# Iodide at the inner Helmholtz plane: a letter in six problems

Dear colleague,

The capacitance you measure on a mercury electrode in potassium iodide contains three things at once: the inner layer, the diffuse layer, and the rate at which iodide adsorbs as you charge the metal. The six problems below separate them.

The conventions hold throughout. The metal surface is the plane $x=0$, and $x$ increases into the solution. The metal carries charge $\sigma$ per area. Specifically adsorbed iodide has its centres at the inner Helmholtz plane $x_1$ and contributes charge $\sigma_1$ per area, smeared uniformly over that plane. All other ions stay at or beyond the outer Helmholtz plane $x_2>x_1$. The potential is zero in the bulk solution, and $\phi_M$, $\phi_1$, $\phi_2$ are its values at $0$, $x_1$, $x_2$. Oriented dipoles at the metal surface are taken to add a potential step independent of charge. I leave this constant out of $\phi_M$, so that $\phi_M=0$ when $\sigma=\sigma_1=0$. No charge crosses the interface.

## Problem 1. The potential drop across the inner layer

The region $0<x<x_2$ has a uniform permittivity $\varepsilon_i$. Find $\phi_M-\phi_2$ in terms of $\sigma$ and $\sigma_1$.

**Solution.** The field inside the metal is zero. Gauss's law then gives the field at any $x$ as the charge per area to its left, divided by the permittivity:

$$E=\frac{\sigma}{\varepsilon_i}\quad(0<x<x_1),\qquad E=\frac{\sigma+\sigma_1}{\varepsilon_i}\quad(x_1<x<x_2).$$

The potential drop is the integral of the field:

$$\phi_M-\phi_2=\frac{\sigma x_1}{\varepsilon_i}+\frac{(\sigma+\sigma_1)(x_2-x_1)}{\varepsilon_i}
=\frac{\sigma x_2}{\varepsilon_i}+\frac{\sigma_1(x_2-x_1)}{\varepsilon_i}.$$

Define the integral capacitances per area

$$K_{01}=\frac{\varepsilon_i}{x_1},\qquad K_{12}=\frac{\varepsilon_i}{x_2-x_1},\qquad K_{02}=\frac{\varepsilon_i}{x_2}.$$

The result becomes

$$\boxed{\;\phi_M-\phi_2=\frac{\sigma}{K_{02}}+\frac{\sigma_1}{K_{12}},\qquad \frac{K_{02}}{K_{12}}=\frac{x_2-x_1}{x_2}\;}$$

The three capacitances obey $1/K_{02}=1/K_{01}+1/K_{12}$. The metal charge acts across the whole thickness $x_2$, and the adsorbed charge acts across the outer part $x_2-x_1$.

If the two parts had different permittivities $\varepsilon_a$ and $\varepsilon_b$, the same integration would give $1/K_{01}=x_1/\varepsilon_a$ and $1/K_{12}=(x_2-x_1)/\varepsilon_b$. The first boxed equation would survive, while the ratio of lengths rests on $\varepsilon_a=\varepsilon_b$.

## Problem 2. What fixes the potential at the outer plane

Beyond $x_2$ lies a fully dissociated 1:1 electrolyte with bulk number density $n_0$ of each ion, at temperature $T$. Treat the ions as point charges that obey the Poisson–Boltzmann equation in a solvent of uniform permittivity $\varepsilon$. Relate $\phi_2$ to $\sigma$ and $\sigma_1$, and find the diffuse-layer capacitance $C_d=d(\sigma+\sigma_1)/d\phi_2$.

**Solution.** Let $\phi_T=k_BT/e$ and $\psi=\phi/\phi_T$. The ion densities are $n_0e^{-\psi}$ for cations and $n_0e^{\psi}$ for anions, so the charge density is $-2en_0\sinh\psi$. Poisson's equation reads

$$\psi''=\kappa^2\sinh\psi,\qquad \kappa^2=\frac{2e^2n_0}{\varepsilon k_BT}.$$

Multiply by $\psi'$ and integrate from $x$ to infinity, where $\psi$ and $\psi'$ vanish:

$$(\psi')^2=2\kappa^2(\cosh\psi-1)=4\kappa^2\sinh^2(\psi/2).$$

The potential decays toward zero from either sign, which selects the root

$$\psi'=-2\kappa\sinh(\psi/2).$$

Just outside $x_2$ the charge to the left is $\sigma+\sigma_1$, so Gauss's law gives $\sigma+\sigma_1=-\varepsilon\phi_T\psi'(x_2)$. With $A=2\varepsilon\phi_T\kappa=\sqrt{8\varepsilon k_BTn_0}$ this is

$$\boxed{\;\sigma+\sigma_1=A\sinh\frac{\phi_2}{2\phi_T},\qquad \phi_2=2\phi_T\,\mathrm{arsinh}\frac{\sigma+\sigma_1}{A}\;}$$

The diffuse layer responds to the sum $\sigma+\sigma_1$ and carries the opposite charge, $-(\sigma+\sigma_1)$. Differentiation at fixed $T$ and $n_0$ gives

$$C_d=\frac{A}{2\phi_T}\cosh\frac{\phi_2}{2\phi_T}=\frac{\sqrt{A^2+(\sigma+\sigma_1)^2}}{2\phi_T}.$$

It is positive, and it has its minimum where $\sigma+\sigma_1=0$. With adsorption present, that point differs from the point of zero metal charge.

## Problem 3. The differential capacitance

You change the potential at fixed temperature and composition and measure $C=d\sigma/d\phi_M$. The adsorbed charge stays in equilibrium and follows $\sigma$ with slope $\lambda=d\sigma_1/d\sigma$. Find $C$ for constant $K_{02}$ and $K_{12}$.

**Solution.** Write $\phi_M=(\phi_M-\phi_2)+\phi_2$ and differentiate with respect to $\sigma$. The inner layer contributes $1/K_{02}+\lambda/K_{12}$. The chain rule gives the diffuse part:

$$\frac{d\phi_2}{d\sigma}=\frac{d\phi_2}{d(\sigma+\sigma_1)}\,\frac{d(\sigma+\sigma_1)}{d\sigma}=\frac{1+\lambda}{C_d}.$$

Together,

$$\boxed{\;\frac1C=\frac1{K_{02}}+\frac{1}{K_{12}}\frac{d\sigma_1}{d\sigma}+\frac1{C_d}\left(1+\frac{d\sigma_1}{d\sigma}\right)\;}$$

If the integral capacitances varied with $\sigma$, the product rule would add $\sigma\,d(1/K_{02})/d\sigma+\sigma_1\,d(1/K_{12})/d\sigma$ to the right side.

Substituting $1/K_{02}=1/K_{01}+1/K_{12}$ shows the structure:

$$\frac1C=\frac1{K_{01}}+(1+\lambda)\left(\frac1{K_{12}}+\frac1{C_d}\right).$$

A charge increment $d\sigma$ on the metal sets up a field change across the first gap. The increment that passes on to the second gap and the diffuse layer is $(1+\lambda)\,d\sigma$. Three cases follow.

- **$\lambda=0$.** The adsorbed charge is frozen, and $1/C=1/K_{02}+1/C_d$. Here $C_d$ must still be evaluated at $\sigma+\sigma_1$.
- **$\lambda=-1$.** Each increment on the metal is cancelled at the inner plane. Then $C=K_{01}$, and the diffuse layer drops out.
- **$\lambda<-1$.** The second term is negative, so a positive $C$ exceeds $K_{01}$.

You can also solve for the slope when $C$, the integral capacitances and $\sigma+\sigma_1$ are known:

$$\lambda=\frac{1/C-1/K_{02}-1/C_d}{1/K_{12}+1/C_d}.$$

## Problem 4. Superequivalent adsorption

Let the metal be positively charged, $\sigma>0$, and let anions be adsorbed, $\sigma_1<0$. Find the sign of $\phi_2$ and the shape of the potential profile when $|\sigma_1|>\sigma$. What happens at $\sigma=0$?

**Solution.** The hyperbolic sine is odd and increasing, so $\phi_2$ has the sign of $\sigma+\sigma_1$:

| Adsorbed charge | Sign of $\phi_2$ | Charge of the diffuse layer |
|---|---|---|
| $\lvert\sigma_1\rvert<\sigma$ | positive | negative |
| $\lvert\sigma_1\rvert=\sigma$ | zero | zero |
| $\lvert\sigma_1\rvert>\sigma$ | negative | positive |

In the last row the adsorption is superequivalent: the anions overcompensate the metal. **The sign of $\phi_2$ is then opposite to the sign of the metal charge**, and the diffuse layer holds a net positive charge in front of a positive electrode.

The separate drops from Problem 1 give the profile:

$$\phi_M-\phi_1=\frac{\sigma}{K_{01}}>0,\qquad \phi_1-\phi_2=\frac{\sigma+\sigma_1}{K_{12}}<0.$$

The potential falls from the metal to the inner plane, then rises through $\phi_2<0$ toward zero in the bulk. Its minimum lies at $x_1$.

At zero metal charge the two results combine to

$$\phi_M(\sigma=0)=\frac{\sigma_1}{K_{12}}+2\phi_T\,\mathrm{arsinh}\frac{\sigma_1}{A}.$$

Both terms are negative for $\sigma_1<0$. Anion adsorption therefore moves the potential of zero charge to negative values, measured against the same interface without adsorption.

## Problem 5. Finding the adsorbed charge from the cations

Suppose the cations are not specifically adsorbed. Their excess number per area beyond $x_2$, relative to the bulk density, is $\Gamma_+$. Express $\sigma_1$ through $\sigma$ and $\Gamma_+$.

**Solution.** The excess is the integral of $n_0(e^{-\psi}-1)$ from $x_2$ to infinity. Change the variable with $dx=d\psi/\psi'$ and the first integral of Problem 2:

$$\Gamma_+=n_0\int_0^{\psi_2}\frac{e^{-\psi}-1}{2\kappa\sinh(\psi/2)}\,d\psi.$$

Since $e^{-\psi}-1=-2e^{-\psi/2}\sinh(\psi/2)$, the integrand reduces to $-e^{-\psi/2}/\kappa$, and

$$\Gamma_+=\frac{2n_0}{\kappa}\left(e^{-\psi_2/2}-1\right).$$

The definitions of $A$ and $\kappa$ give $2en_0/\kappa=A/2$. Hence

$$e\Gamma_+=\frac A2\left(e^{-\psi_2/2}-1\right),\qquad e^{-\psi_2/2}=1+\frac{2e\Gamma_+}{A}\equiv g.$$

Insert this in $\sigma+\sigma_1=A\sinh(\psi_2/2)$:

$$\boxed{\;\sigma_1=-\sigma+\frac A2\left(\frac1g-g\right)\;}$$

A positive cation excess means $g>1$, and then $\sigma+\sigma_1<0$. Under the premises of this problem, a positive $\Gamma_+$ at a positively charged metal therefore implies superequivalent anion adsorption.

## Problem 6. Iodide on mercury from decimolar potassium iodide

Consider a model mercury electrode in decimolar KI, $c=$ 100 mol m⁻³, at 298 K. Iodide adsorbs with its full charge $-e$, and potassium does not adsorb. The model parameters are assumed: a relative permittivity of 80 for the solution and 10 for the inner layer, with $x_1=$ 0.2 nm and $x_2=$ 0.5 nm.

Two invented readings of the cation excess, expressed as charge, are $e\Gamma_+=$ 0.085 C m⁻² at $\sigma=0$ and 0.104 C m⁻² at $\sigma=$ 0.1 C m⁻². Between them, $\sigma_1$ is assumed linear in $\sigma$. Find the adsorbed charge, the potentials and the capacitance.

**Solution.** *Constants.* With $n_0=N_Ac$, the diffuse-layer scale is $A=$ 0.0375 C m⁻², and the thermal voltage is $\phi_T=$ 25.7 mV. The integral capacitances are

- $K_{01}=$ 0.443 F m⁻²,
- $K_{12}=$ 0.295 F m⁻²,
- $K_{02}=$ 0.177 F m⁻².

*Adsorbed charge.* Problem 5 turns the readings into $\sigma_1=$ −0.100 C m⁻² at zero metal charge and $\sigma_1=$ −0.220 C m⁻² at the higher charge. The latter corresponds to 1.37 iodide ions per nm². The slope of the assumed line is

$$\lambda=\frac{\Delta\sigma_1}{\Delta\sigma}=$$ −1.20.

*Potentials and capacitance.* The table applies Problems 1 to 3 at both ends of the interval and at its midpoint. Charges are in C m⁻², potentials in V and capacitances in F m⁻².

| $\sigma$ | $\sigma_1$ | $\sigma+\sigma_1$ | $\phi_2$ | $\phi_M$ | $C_d$ | $C$ |
|---|---|---|---|---|---|---|
| 0 | −0.100 | −0.100 | −0.0879 | −0.428 | 2.09 | 0.665 |
| 0.0500 | −0.160 | −0.110 | −0.0924 | −0.353 | 2.26 | 0.662 |
| 0.1 | −0.220 | −0.120 | −0.0965 | −0.277 | 2.45 | 0.659 |

*Reversal of sign.* At $\sigma=$ 0.1 C m⁻² the adsorbed charge outweighs the metal charge, and $\phi_2=$ −96.5 mV. Without adsorption the same metal charge would give $\phi_2=$ 87.7 mV. The inner plane itself sits at $\phi_1=$ −0.503 V, below both $\phi_M$ and $\phi_2$, as Problem 4 requires.

The plot below shows the potential across the interface at $\sigma=$ 0.1 C m⁻², with $\sigma_1=$ −0.220 C m⁻² and without adsorption. With iodide, the potential falls to its minimum at $x_1$, rises steeply to $x_2$ and approaches zero from below. Without adsorption, it stays positive and falls all the way into the solution.

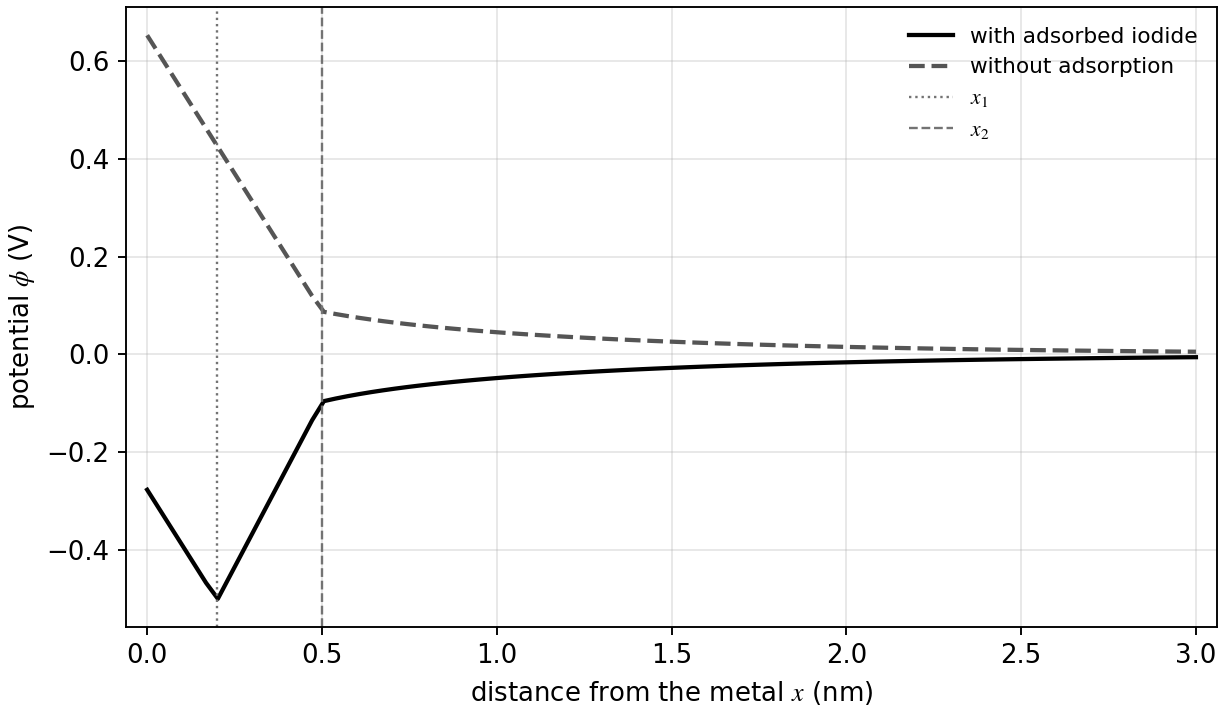

*Size of the capacitance.* The slope $\lambda$ is below $-1$, so $C$ exceeds $K_{01}$. Without adsorption, the same model at the same metal charge would have $C=$ 0.163 F m⁻². The three terms of the boxed formula at $\sigma=$ 0.1 C m⁻² show where the increase comes from:

$$\frac1{K_{02}}=$$ 5.65 m² F⁻¹,

$$\frac{\lambda}{K_{12}}=$$ −4.05 m² F⁻¹,

$$\frac{1+\lambda}{C_d}=$$ −0.0798 m² F⁻¹.

The adsorption term in the inner layer cancels most of the first term.

*A check from the potentials alone.* Divide the change in metal charge by the change in $\phi_M$ between the first and last rows. The quotient is 0.662 F m⁻². Its reciprocal is the average of $1/C$ over the interval, so it must lie between the extreme values of $C$. It does lie between the two end values in the table.